\section*{Amplification of length differences among templated nanowires}

A wire that grows in a pore under diffusion control shortens the diffusion path that feeds it. A longer wire therefore grows faster than a shorter one, and a length difference left by uneven nucleation widens as the pores fill. The smallest system with a length difference has two pores, and its closed-form solution gives the amplification law for a difference of any size.

\subsection*{The two-pore model}

An insulating template of thickness $L$, such as a patterned dielectric mask, lies on a conducting seed layer. Two straight pores of equal cross-section $A$ run through it, and metal is plated upwards from the bottom of each. Wire $i$ has the length $h_i$, measured from the seed layer, and wire 1 is the longer one. \emph{Breakout} is the moment at which wire 1 reaches the pore mouth, $h_1=L$. The model covers growth up to that moment and rests on five premises.

\begin{enumerate}
\item Metal ions move by diffusion with a constant coefficient $D$. There is no migration or convection along the diffusion path.
\item Deposition is under diffusion control: the ion concentration is zero at each wire tip.
\item Transport is quasi-steady: at each instant the concentration profile is the steady one for the current wire lengths.
\item Every ion that reaches a tip is built into a dense wire of molar volume $\Omega$ that fills the cross-section of the pore.
\item The pores are independent: each is connected to the bulk bath, of constant concentration $c_b$, through an outer diffusion resistance of its own, equal for both pores.
\end{enumerate}

Let $J_i$ be the molar flux towards tip $i$ per unit pore area, and $c_{m,i}$ the concentration at the mouth of that pore. The \emph{outer resistance length} $d$ is the length of additional pore that would have the same diffusion resistance as the outer path. For example, let each pore be fed by its own column of still electrolyte of height $\delta$ and cross-section $A/p$, where $p$ is the open area fraction of the template. The molar flow through that column is $AJ_i=D(A/p)(c_b-c_{m,i})/\delta$, so that $d=p\delta$.

The same flux crosses the outer path and the unfilled part of the pore:
\begin{equation}
J_i=\frac{D\,(c_b-c_{m,i})}{d}=\frac{D\,c_{m,i}}{L-h_i}.
\label{eq:series}
\end{equation}
The two paths act as resistors in series, and eliminating $c_{m,i}$ gives $J_i=Dc_b/(L+d-h_i)$. By premise 4 the tip advances at the speed $\Omega J_i$. The growth law is therefore
\begin{equation}
\frac{dh_i}{dt}=v(h_i)=\frac{K}{\Lambda-h_i},\qquad K=\Omega D c_b,\qquad \Lambda=L+d .
\label{eq:growth}
\end{equation}
The growth constant $K$ has the unit of a diffusion coefficient, and $\Lambda$ is the total resistance length of an empty pore.

\subsection*{Solution in closed form}

Write $x_i=\Lambda-h_i$ for the resistance length that remains ahead of tip $i$. Equation~\eqref{eq:growth} becomes $x_i\,dx_i/dt=-K$, with the solution
\begin{equation}
x_i(t)^2=x_i(0)^2-2Kt .
\label{eq:parabola}
\end{equation}
Both squares fall at the same rate, so their difference stays constant. Define the length difference, the mean length and the mean remaining resistance length by
\begin{equation}
s=h_1-h_2=x_2-x_1,\qquad h=\frac{h_1+h_2}{2},\qquad X=\Lambda-h=\frac{x_1+x_2}{2},
\end{equation}
and mark their values at $t=0$ with the index 0. The difference of squares factorises as $x_2^2-x_1^2=2sX$. The product
\begin{equation}
Q=sX=s_0X_0
\label{eq:invariant}
\end{equation}
is thus conserved, which is the amplification law
\begin{equation}
s=s_0\,\frac{L+d-h_0}{L+d-h}.
\label{eq:law}
\end{equation}
No expansion in $s_0$ was made, so for two pores the law holds for any initial difference.

The rates show how the feedback works. With $x_1=X-s/2$ and $x_2=X+s/2$, the difference and the mean of the two growth laws are
\begin{equation}
\frac{ds}{dt}=\frac{Ks}{X^2-s^2/4},\qquad \frac{dh}{dt}=\frac{KX}{X^2-s^2/4}.
\end{equation}
Each rate is nonlinear in $s$, but the common denominator cancels in their ratio, leaving $ds/dh=s/X$. For $s_0>0$ this slope is positive, and it rises as $s$ grows and $X$ shrinks. The unevenness therefore increases towards breakout, and does so ever more steeply.

The constant $K$ has also cancelled. For given initial lengths, a change of bath concentration or diffusion coefficient changes the time needed to reach a mean length $h$, but leaves the difference at that length unchanged.

\subsection*{The difference at breakout}

At breakout $x_1=d$ and $x_2=d+s_b$, where $s_b$ is the depth still unfilled in pore 2. The mean length is then $L-s_b/2$, and the mean remaining resistance length is $X_b=d+s_b/2$. Equation~\eqref{eq:invariant} becomes a quadratic equation for $s_b$:
\begin{equation}
s_b\,(s_b+2d)=2Q,\qquad s_b=\sqrt{d^2+2Q}-d .
\label{eq:breakout}
\end{equation}
For $d>0$ both terms $s_b^2$ and $2ds_b$ on the left are positive, so each is smaller than $2Q$. This gives two upper bounds,
\begin{equation}
s_b<\frac{Q}{d},\qquad s_b<\sqrt{2Q}.
\label{eq:bounds}
\end{equation}
The first is approached for $2Q\ll d^2$. In that regime the final difference is proportional to the initial one, with the gain $X_0/d$. The second is approached for $2Q\gg d^2$, where halving $Q$ reduces the final difference by a factor of $\sqrt2$.

\subsection*{Uneven nucleation as a delay}

Represent uneven nucleation by a delay $\tau$. Wire 1 nucleates at $t=-\tau$ and wire 2 at $t=0$, and each obeys Eq.~\eqref{eq:growth} from its own start. By Eq.~\eqref{eq:parabola} a wire needs the fill time
\begin{equation}
T=\frac12\,\frac{\Lambda^2-d^2}{K}=\frac{L}{K}\left(\frac{L}{2}+d\right)
\label{eq:fill}
\end{equation}
to grow from the seed layer to the mouth. We take $\tau<T$, so that wire 2 starts before breakout. At $t=0$ we have $x_2=\Lambda$ and $x_1^2=\Lambda^2-2\tau K$, and hence
\begin{equation}
s_0=\Lambda-\sqrt{\Lambda^2-2\tau K},\qquad h_0=\frac{s_0}{2},\qquad Q=K\tau .
\label{eq:delay}
\end{equation}
The amplification law now reads $s=K\tau/X=\tau\,v(h)$. Wire 2 repeats the history of wire 1 with a fixed lag in time. The gap in length is this lag multiplied by the growth speed at the mean length, and it widens because that speed rises.

\subsection*{Comparison with the general statement for an array}

Now take $N$ independent pores under the same premises. In this section $h$ is the mean length of all $N$ wires, $X=\Lambda-h$, and $u_i=h_i-h$ is the deviation of wire $i$. For $|u_i|\ll X$ the growth law can be expanded to first order:
\begin{equation}
\frac{dh_i}{dt}=v(h)+v'(h)\,u_i .
\end{equation}
The deviations sum to zero, so averaging gives $dh/dt=v(h)$, and subtracting this gives $du_i/dt=v'(h)\,u_i$. Dividing the two rates and integrating,
\begin{equation}
\frac{du_i}{dh}=\frac{v'(h)}{v(h)}\,u_i,\qquad
\frac{u_i}{u_{i,0}}=\frac{v(h)}{v(h_0)}=\frac{L+d-h_0}{L+d-h}.
\label{eq:array}
\end{equation}
This is the general statement: every small length difference in the array, and with it the standard deviation of the lengths, grows by the factor of Eq.~\eqref{eq:law}.

The two-pore solution shows why the array needs the condition of small differences. Any two wires $i$ and $j$ of the array form a two-pore system, so their difference $s_{ij}=h_i-h_j$ obeys Eq.~\eqref{eq:law} with the mean length of that pair. The pair mean exceeds the array mean by $m=(u_i+u_j)/2$. Without any expansion, therefore,
\begin{equation}
s_{ij}=s_{ij,0}\,\frac{X_0-m_0}{X-m}.
\label{eq:pair}
\end{equation}
For $N=2$ the two deviations cancel, $m=0$, and the general statement coincides with the closed-form solution. For larger $N$ it follows from Eq.~\eqref{eq:pair} when $|m|\ll X$ holds both initially and at the length considered.

As a test case, let one wire start early and the other $N-1$ start together after the delay $\tau$. The early wire leads each of the others by the two-pore difference $s$. The array mean lies $s/N$ above the late wires, so $m=(1/2-1/N)\,s$. We write $s_{\mathrm{arr}}$ for the estimate of $s$ obtained by inserting the array means into Eq.~\eqref{eq:law}.

\subsection*{A worked example}

Consider a model of nickel wires plated through a dielectric mask. All its parameters are assumed, so the results describe the model and are not data for nickel or for a particular bath. We assume a template thickness $L$ of 10 $\mu$m, an open fraction $p$ of 0.1 and a column height $\delta$ of 10 $\mu$m. For the deposition we assume a diffusion coefficient $D$ of 1000 $\mu$m$^2$/s, a bath concentration $c_b$ of 10 mol/m$^3$, a molar volume $\Omega$ of 7 cm$^3$/mol and a nucleation delay $\tau$ of 10 s.

These values give an outer resistance length $d$ of 1 $\mu$m, a growth constant $K$ of 0.0700 $\mu$m$^2$/s and a fill time $T$ of 857 s. By Eq.~\eqref{eq:delay} the delay leaves an initial difference $s_0$ of 63.8 nm, and the conserved product $Q$ is 0.700 $\mu$m$^2$.

The table follows the growth from the nucleation of wire 2 to breakout. The columns $h$, $s$ and $s/s_0$ come from the two separate trajectories of Eq.~\eqref{eq:parabola}. The column $X_0/X$ is the factor predicted by Eq.~\eqref{eq:law} for two pores. The last column is the array estimate for one early wire among 10 wires.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$t$ (s) & $h_1$ ($\mu$m) & $h$ ($\mu$m) & $s$ (nm) & $s/s_0$ & $X_0/X$ & $s_{\mathrm{arr}}$ (nm) \\
\hline
0 & 0.064 & 0.032 & 63.8 & 1 & 1 & 63.8 \\
597 & 5.000 & 4.942 & 116 & 1.81 & 1.81 & 115 \\
790 & 8.000 & 7.888 & 225 & 3.52 & 3.52 & 219 \\
826 & 9.000 & 8.838 & 324 & 5.07 & 5.07 & 306 \\
847 & 10.000 & 9.725 & 549 & 8.61 & 8.61 & 470 \\
\hline
\end{tabular}
\end{center}

The columns $s/s_0$ and $X_0/X$ agree in every row. At breakout the shorter wire ends 549 nm below the mouth, which is 8.61 times the initial difference. This lies below the two bounds of Eq.~\eqref{eq:bounds}, which are 0.700 $\mu$m and 1.18 $\mu$m.

Most of the amplification comes late. Since $s$ is inversely proportional to $X$, it has half its final value at $X=2X_b$. The second half of the final difference thus builds up during the last 1.27 $\mu$m of mean growth.

The array estimate is lower than the actual difference by 0.53\% when the early wire is 5 $\mu$m long, where $m/X$ is 0.0076. At breakout $m/X$ has risen to 0.15 and the shortfall to 15\%. The condition of small differences must therefore be checked against the remaining resistance length $X$, which shrinks while the differences grow.

\subsection*{The role of independence}

To see what premise 5 contributes, replace it by a shared outer path. The two columns of electrolyte merge into one of twice the cross-section, and both mouths have the same concentration $c_m$. With the unfilled depths $y_i=L-h_i$, the flux balance and its solution are
\begin{equation}
\frac{2D\,(c_b-c_m)}{d}=Dc_m\left(\frac1{y_1}+\frac1{y_2}\right),\qquad
c_m=\frac{c_b}{1+\dfrac d2\left(\dfrac1{y_1}+\dfrac1{y_2}\right)} .
\end{equation}
Two wires of equal length then grow at the same speed as in Eq.~\eqref{eq:growth}. Unequal wires obey $y_i\,dy_i/dt=-\Omega Dc_m$, whose right side is common to both. The conserved quantity is now $y_2^2-y_1^2$, and the law becomes
\begin{equation}
s=s_0\,\frac{L-h_0}{L-h},\qquad s_b=\sqrt{2s_0\,(L-h_0)} .
\label{eq:shared}
\end{equation}
The length $d$ has dropped out. A shared resistance slows both wires by the same factor and so does not restrain the leader. With the initial lengths of the example, the difference at breakout is 1.13 $\mu$m, or 2.05 times that for independent pores. The $d$ in Eq.~\eqref{eq:law} must therefore be a resistance that belongs to each pore separately.

\subsection*{Meeting a length tolerance}

Return to independent pores and require that $s_b$ not exceed a tolerance $s_*$, here 100 nm. By Eqs.~\eqref{eq:breakout} and \eqref{eq:delay} the requirement is
\begin{equation}
2\tau K\le s_*\,(s_*+2d).
\label{eq:tolerance}
\end{equation}
We treat $\tau$, $K$ and $d$ as separately adjustable and change one at a time.

The first option is more even nucleation. The delay must not exceed 1.50 s, and the fill time is unchanged.

The second option is a more dilute bath, which lowers $K$ and with it the head start gained during the delay. The concentration must not exceed 1.50 mol/m$^3$, and at that value the fill time is longer by a factor of 6.67.

The third option is a larger resistance for each pore. Replace premise 2 by a first-order tip reaction, $J_i=k\,c_{t,i}$, where $c_{t,i}$ is the concentration at the tip and the rate constant $k$ is the same for both wires. The concentration drop along the pore in Eq.~\eqref{eq:series} becomes $c_{m,i}-c_{t,i}$, and the reaction adds a third resistor in series:
\begin{equation}
J_i=\frac{Dc_b}{L+d_{\mathrm{eff}}-h_i},\qquad d_{\mathrm{eff}}=d+\frac Dk .
\end{equation}
The growth law keeps its form, so Eqs.~\eqref{eq:fill} and \eqref{eq:tolerance} hold with $d_{\mathrm{eff}}$ in place of $d$. Equation~\eqref{eq:tolerance} then demands $d_{\mathrm{eff}}\ge K\tau/s_*-s_*/2$, which is 6.95 $\mu$m. The rate constant must not exceed 168 $\mu$m/s, and at that value the fill time is longer by a factor of 1.99.

In this example the slower tip reaction meets the tolerance in less time than the dilute bath. Dilution lowers the speed by the same factor at every length. The added resistance multiplies it by $(L+d-h_i)/(L+d_{\mathrm{eff}}-h_i)$, which is smallest at the pore mouth, where the speed sets the final difference through $s=\tau\,v(h)$.

The resistance length $d$, or $d_{\mathrm{eff}}$ with a tip reaction, is varied in the figure, which shows $s_b$ and the two bounds of Eq.~\eqref{eq:bounds} at a fixed $Q=K\tau$ of 0.700 $\mu$m$^2$. A small resistance leaves $s_b$ near $\sqrt{2Q}$, and only for $d^2\gg 2Q$ does the difference fall as $Q/d$. The worked example, at 1.0 $\mu$m, lies between these regimes, whereas the tolerance of 100 nm is reached at 6.95 $\mu$m, where $s_b$ is already close to $Q/d$.

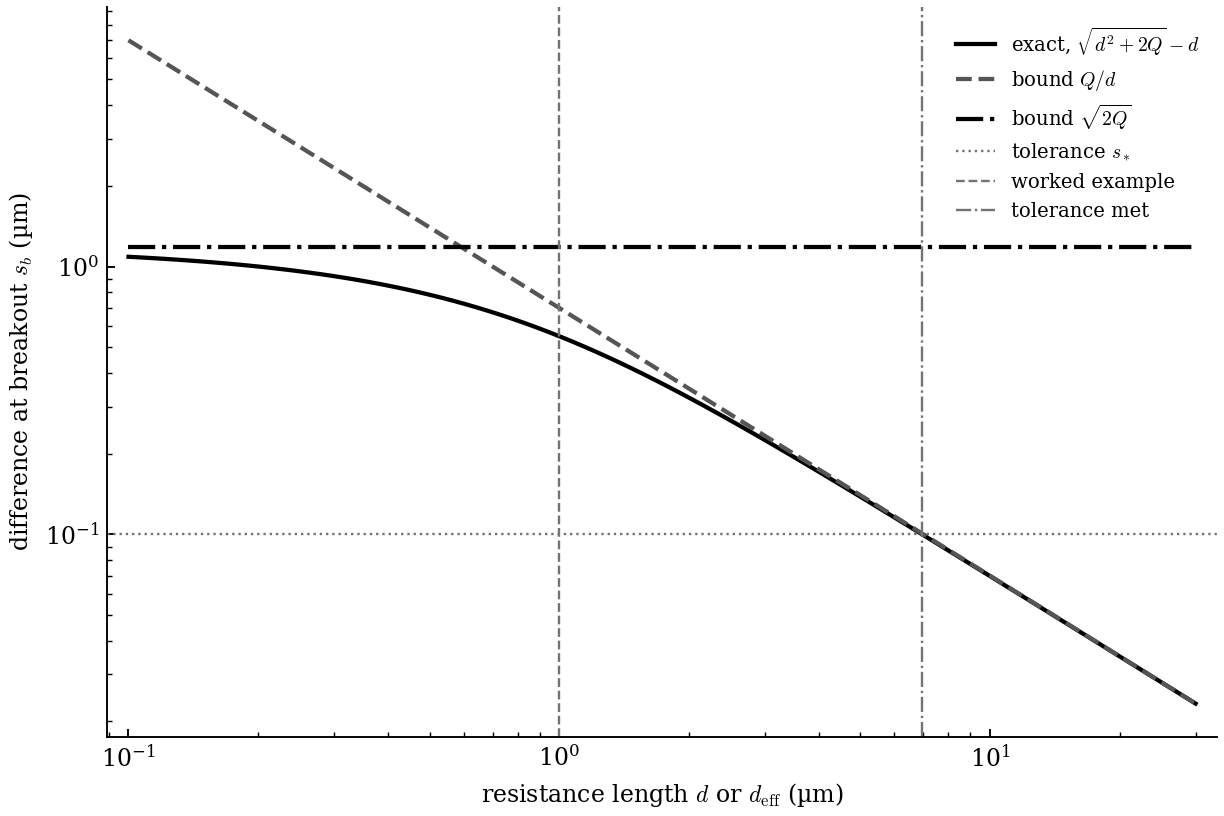

